# Reading a Hall conductivity from a grid-shift plot

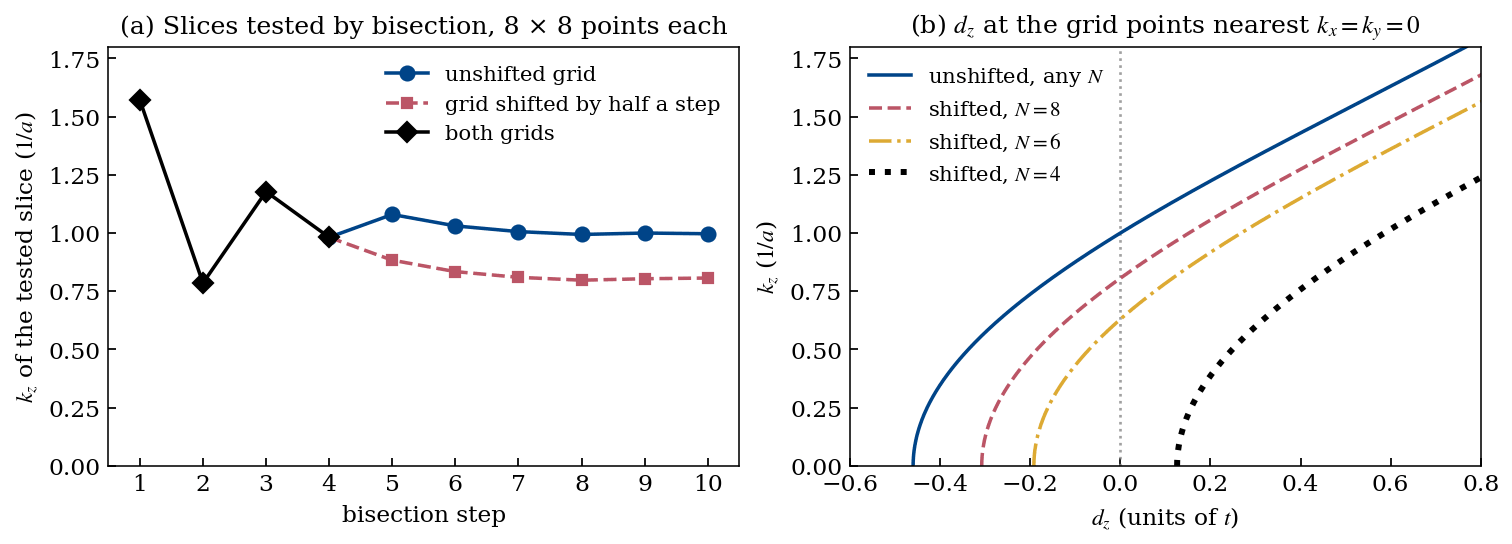

The system is a two-band lattice model of a Weyl semimetal, clean, at zero temperature, with the Fermi level at the nodes. Each $k_z$ slice has an integer Chern number, computed on an $N\times N$ grid. Let us estimate the Hall conductivity that a shifted $12\times12$ grid would give.

1. **Link the panels.** In (a), bisection closes in on the $k_z$ where the computed integer jumps, $k^*$. In (b), $d_z$ is the $\sigma_z$ coefficient of the Hamiltonian. The jump comes where $d_z$ changes sign at the plotted grid points, so where a curve crosses the dotted vertical, its height is $k^*$. Black never crosses: its coarse grid shows no jump. Compare blue and salmon with (a).

2. **Measure the displacement.** The curves in (b) are copies of one another, moved sideways by $2t[1-\cos(\pi/N)]\approx t(\pi/N)^2$. At $k_z=0$, yellow lies about $0.27t$ right of blue. Doubling $N$ from 6 to 12 quarters this, to $0.07t$.

3. **Find the new crossing.** Moving blue right by $0.07t$ brings its point at $d_z=-0.07t$ onto the vertical. Read that point's height: it is $k^*$.

4. **Convert.** Slices with $|k_z|<k^*$ each contribute one quantum, so $\sigma_{xy}=(e^2/ha)\,k^*a/\pi$, with $a$ the lattice constant. You should get about $0.29\,e^2/ha$; blue's own crossing gives $0.32$. More bisection steps won't close that gap; a finer grid will.